# A plate measured with an uncalibrated polarimeter

**Lecturer:** Here is your problem. A liquid-crystal Mueller ellipsometer runs straight through at 633 nm, with four generator and four analyzer settings. The readings are dark-subtracted, share one intensity scale and were made for this exercise. With an empty path and then with a dichroic retarder plate, they are

$$B_0=\begin{pmatrix}0.981&0.264&0.380&0.436\\0.379&0.981&0.266&0.325\\0.265&0.379&0.979&0.316\\0.376&0.320&0.381&0.984\end{pmatrix}$$

$$B=\begin{pmatrix}0.208&0.123&0.066&0.333\\0.105&0.209&0.268&0.029\\0.270&0.067&0.574&0.462\\0.051&0.312&0.466&0.518\end{pmatrix}$$

Rows are analyzer settings, columns generator settings. Each reading has an independent, zero-mean error of standard deviation $\sigma=$ 0.001, rounding included. Find the plate's parameters and their standard errors.

**Student:** You haven't told me the analyzer matrix $A$ or the generator matrix $W$. How can I find anything?

**Lecturer:** Assume both are invertible and unchanged between the runs. Then $B_0=AW$ and $B=AMW$, so

$$C=B_0^{-1}B=W^{-1}A^{-1}AMW=W^{-1}MW .$$

$C$ is similar to the plate's Mueller matrix $M$, so they share eigenvalues.

**Student:** Eigenvalues aren't plate parameters.

**Lecturer:** Connect them. Let the plate's axes $x,y$ have amplitude transmissions $t_x,t_y$. Define $\tan\psi=|t_x/t_y|$, the phase difference $\Delta$, and $t=(|t_x|^2+|t_y|^2)/2$. With Stokes components ordered as total intensity, $I_x-I_y$, the $\pm45^\circ$ difference and the circular difference,

$$M=t\begin{pmatrix}1&-\cos2\psi&0&0\\-\cos2\psi&1&0&0\\0&0&\sin2\psi\cos\Delta&\sin2\psi\sin\Delta\\0&0&-\sin2\psi\sin\Delta&\sin2\psi\cos\Delta\end{pmatrix}.$$

The two blocks give

$$\lambda_1=2t\cos^2\psi,\quad \lambda_2=2t\sin^2\psi,\quad \lambda_{3,4}=t\sin2\psi\,e^{\pm i\Delta}.$$

**Student:** I could swap $\lambda_1$ and $\lambda_2$, or reverse the sign of $\Delta$.

**Lecturer:** Yes. Call the more strongly attenuating axis $x$; then $\psi<45^\circ$ and $\lambda_1>\lambda_2$. The sign of $\Delta$ remains undetermined, so we report $0<\Delta<180^\circ$. Turning the plate transforms $M$ by another similarity, so its azimuth isn't needed.

**Student:** From $C$ I get $\lambda_1=$ 0.8003, $\lambda_2=$ 0.2004 and $\lambda_{3,4}=$ 0.1116 $\pm\,i\,$0.3835. Then

$$t=\frac{\lambda_1+\lambda_2}{2},\qquad \tan\psi=\sqrt{\lambda_2/\lambda_1},\qquad \Delta=\arg\lambda_3,$$

taking $\lambda_3$ with positive imaginary part. But three parameters can be fitted to anything.

**Lecturer:** The spectrum supplies four real numbers. The model therefore imposes one condition, $\lambda_1\lambda_2=|\lambda_3|^2$. Test $d=\ln(\lambda_1\lambda_2/|\lambda_3|^2)$ against zero once you have its error.

All three curves meet where the two axes attenuate equally. They show the model's $\lambda_1/t$, $\lambda_2/t$ and $|\lambda_3|/t$ against $\psi$, whatever the values of $t$ and $\Delta$; the points are the eigenvalues of $C$, divided by your $t$ and placed at your $\psi=$ 26.58 degrees. The points for $\lambda_1$ and $\lambda_2$ lie on their curves by construction, so only the one for $|\lambda_3|$ tests the model, and by eye it falls on its curve.

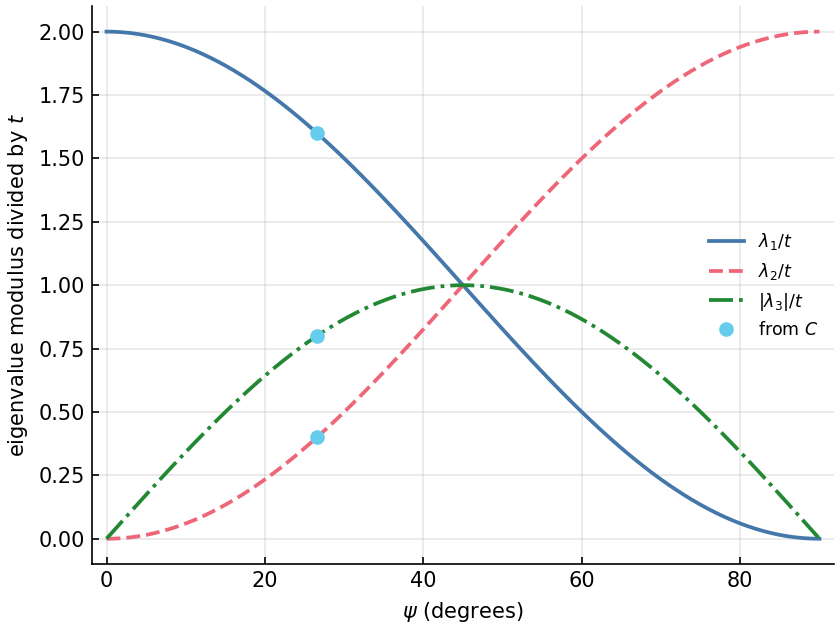

**Student:** The inverse of $B_0$ mixes all the errors. Do I need a simulation?

**Lecturer:** First order suffices for a formula. Varying $B_0C=B$ gives

$$\delta C=B_0^{-1}(\delta B-\delta B_0\,C).$$

The four eigenvalues are distinct. Let $r_k$ and $l_k$ be right and left eigenvectors of $C$ with $l_kr_k=1$, and put $P_k=r_kl_k$. Then $\delta\lambda_k=l_k\,\delta C\,r_k=\mathrm{tr}(P_k\,\delta C)$. Using $CP_k=\lambda_kP_k$ and $S_k=P_kB_0^{-1}$,

$$\delta\lambda_k=\mathrm{tr}\,[S_k(\delta B-\lambda_k\,\delta B_0)].$$

**Student:** $\lambda_1$ and $\lambda_2$ share the same readings. Adding their variances would miss the correlation.

**Lecturer:** So combine the sensitivities before squaring. Write $\delta p=\mathrm{Re}\sum_{k=1}^{3}c_k\,\delta\lambda_k$ for a quantity $p$. Independent readings then give

$$\sigma_p=\sigma\sqrt{\|G\|^2+\|G_0\|^2},$$

$$G=\mathrm{Re}\sum_k c_kS_k,\qquad G_0=\mathrm{Re}\sum_k c_k\lambda_kS_k,$$

where $\|\cdot\|^2$ sums the squared elements. Differentiating your formulas gives the coefficients:

| $p$ | $c_1$ | $c_2$ | $c_3$ |
|---|---|---|---|
| $t$ | $1/2$ | $1/2$ | $0$ |
| $\psi$ | $-\sin2\psi/(4\lambda_1)$ | $\sin2\psi/(4\lambda_2)$ | $0$ |
| $\Delta$ | $0$ | $0$ | $-i/\lambda_3$ |
| $d$ | $1/\lambda_1$ | $1/\lambda_2$ | $-2/\lambda_3$ |

Angles are in radians here.

**Student:** For the check, $d=$ 0.0051 with standard error 0.0084.

**Lecturer:** That is within three standard errors of zero, so at this threshold the data don't contradict the model. And the parameters?

**Student:** With angles converted to degrees:

| Parameter | Estimate | Standard error |
|---|---|---|
| $t$ | 0.5003 | 0.0009 |
| $\psi$ (degrees) | 26.58 | 0.06 |
| $\Delta$ (degrees) | 73.77 | 0.17 |

Now $M$ is known in the plate's axes, up to the sign of $\Delta$. Can I solve $MW=WC$ and finish calibrating the instrument?

**Lecturer:** The equation is linear in $W$, but one plate leaves a family of solutions. If $K$ commutes with $M$, then

$$M(KW)=KMW=(KW)C,$$

so $KW$ also solves it. Conversely, for any solution $W'$, the matrix $W'W^{-1}$ commutes with $M$. Since $M$ has four distinct eigenvalues, $K$ is diagonal in its eigenbasis and has four free numbers.

**Student:** So I know the plate's $t$, $\psi$ and $|\Delta|$, but not yet the generator?

**Lecturer:** Yes. The eigenvalues don't depend on which member of that family is the true $W$.